Appendix. Quasienergies of the linearly forced oscillator from two moving basis functions

A particle of mass m moves on a line under

H(t) = p²/2m + mω₀²x²/2 − F x cos ωt,   (1)

with ω₀ > 0, ω > 0 and constant force amplitude F. The period is T = 2π/ω. A Floquet solution has the form ψ = u exp(−iεt/ħ) with u(t + T) = u(t), so the quasienergy ε is defined modulo ħω. A prime denotes d/dt.

The moving pair

Let ω ≠ ω₀. Newton's equation mξ″ + mω₀²ξ = F cos ωt has the periodic solution

ξ(t) = A cos ωt,   A = F/[m(ω₀² − ω²)].   (2)

Let φ₀ and φ₁ be the two lowest normalised eigenfunctions of h = p²/2m + mω₀²y²/2, with energies E₀ = ħω₀/2 and E₁ = 3ħω₀/2. The model consists of the two functions

vₙ(x,t) = φₙ(y) exp(imξ′y/ħ),   y = x − ξ(t),   n = 0, 1.   (3)

With p = −iħ∂/∂y acting on φₙ(y), and with the common phase factor exp(imξ′y/ħ) taken out on the left,

H vₙ → [(p + mξ′)²/2m + mω₀²(y + ξ)²/2 − F(y + ξ) cos ωt] φₙ,
iħ∂ₜvₙ → [ξ′p − mξ″y + mξ′²] φₙ.

In the difference the terms in ξ′p cancel, and the terms linear in y cancel by Newton's equation. What remains is

(H − iħ∂ₜ)vₙ = (Eₙ − L)vₙ,   (4)
L(t) = mξ′²/2 − mω₀²ξ²/2 + Fξ cos ωt.

Here L is the classical Lagrangian on the orbit. Equation (4) contains no coupling to a third function, so the span of v₀ and v₁ is carried along by the full evolution. For ψ = c₀v₀ + c₁v₁ the Schrödinger equation becomes a diagonal 2 × 2 problem:

iħc₀′ = (E₀ − L)c₀,   iħc₁′ = (E₁ − L)c₁.   (5)

Closed solution

Inserting (2) gives

L = L̄ + [mA²(ω₀² − 3ω²)/4] cos 2ωt,
L̄ = mA²(ω₀² − ω²)/4 = F²/[4m(ω₀² − ω²)].

Over one period cₙ acquires the factor exp[−i(Eₙ − L̄)T/ħ], while vₙ returns to itself. Hence

εₙ = ħω₀(n + 1/2) + F²/[4m(ω² − ω₀²)]   (modulo ħω),   (6)

with periodic modes

uₙ = vₙ exp(iS/ħ),   S(t) = [mA²(ω₀² − 3ω²)/(8ω)] sin 2ωt.

Both levels shift equally, and ε₁ − ε₀ = ħω₀ does not depend on F.

Numbers near the free-electron limit

Take an electron in a linearly polarised vacuum wave of wavelength 800 nm and peak-cycle-averaged intensity J = 10¹³ W/cm², treated nonrelativistically and in the dipole approximation. Then F = e√(2J/ε₀c), where e is the elementary charge and c the speed of light; the origin of time is chosen so that the force is +F cos ωt. The photon energy is ħω = 1.55 eV, and the ponderomotive energy is

U_p = F²/(4mω²) = 0.5976 eV.

The level spacings ħω₀ below are assumed model parameters. The shift is the second term of (6).

ħω₀ (eV) | shift (eV) | shift/U_p | ε₀ (eV) | ε₁ (eV)
0.4 | 0.6402 | 1.0714 | 0.8402 | 1.240
0.1 | 0.6001 | 1.0042 | 0.6501 | 0.7501
0.02 | 0.5977 | 1.0002 | 0.6077 | 0.6277

All listed quasienergies lie between 0 and ħω. For the middle row the orbit has amplitude |A| = 0.277 nm; A is negative because ω > ω₀, so the displacement opposes the force.

The two quasienergies draw together and approach U_p as the level spacing ħω₀ decreases, while their common shift rises above U_p as the spacing grows. The curves show ε₀, ε₁ and the shift from (6) against ħω₀, with the wavelength fixed at 800 nm and the intensity at 10¹³ W/cm².

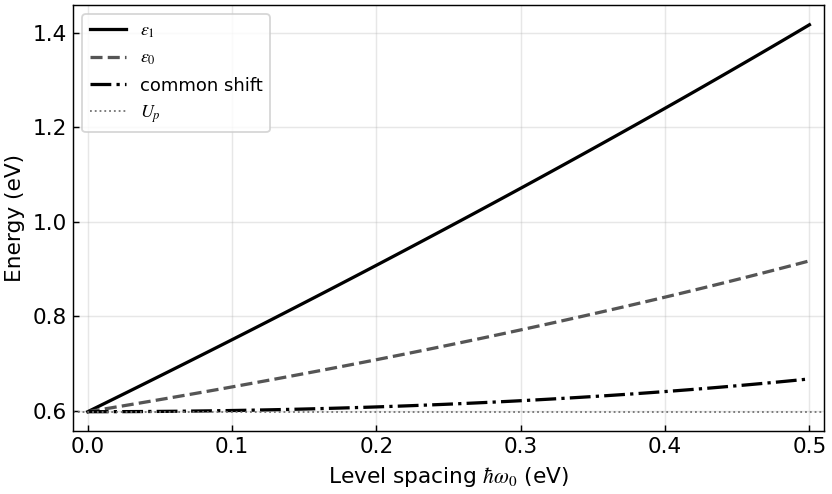

Comparison with the general statement

The derivation of (4) used the eigenvalue equation hφₙ = Eₙφₙ and no other property of φₙ. Equation (6) therefore holds for n = 0, 1, 2, …, and the two-function model reproduces its first two members without truncation error. Since the φₙ are complete and (3) is a translation followed by a phase, the modes are complete at each time, and (6) gives the whole quasienergy spectrum for ω ≠ ω₀.

As ω₀ → 0 at fixed n, εₙ → U_p. At ω₀ = 0 itself, h = p²/2m has the plane waves exp(iky), and (4) gives

ε(k) = ħ²k²/2m + U_p   (modulo ħω).

The ladder has become a continuum in k. In this limit U_p equals the mean kinetic energy mω²A²/4 of the orbit.

At ω = ω₀ > 0 no periodic orbit exists. Equation (4) still holds for the solution starting at rest at the origin, ξ = Ft sin(ωt)/(2mω). After one period ξ(T) = 0 and mξ′(T) = P = πF/ω. Since exp(−iEₙT/ħ) = −1 for each n, the evolution operator over one period is

U(T) = −exp(iΛ/ħ) exp(iPx/ħ),   Λ = ∫₀ᵀ L dt.

For F ≠ 0 an eigenfunction would have to vanish except where exp(iPx/ħ) takes one fixed value. Those points are isolated, with spacing 2πħ/|P|, and have measure zero. No normalisable eigenfunction exists, and the point spectrum is lost.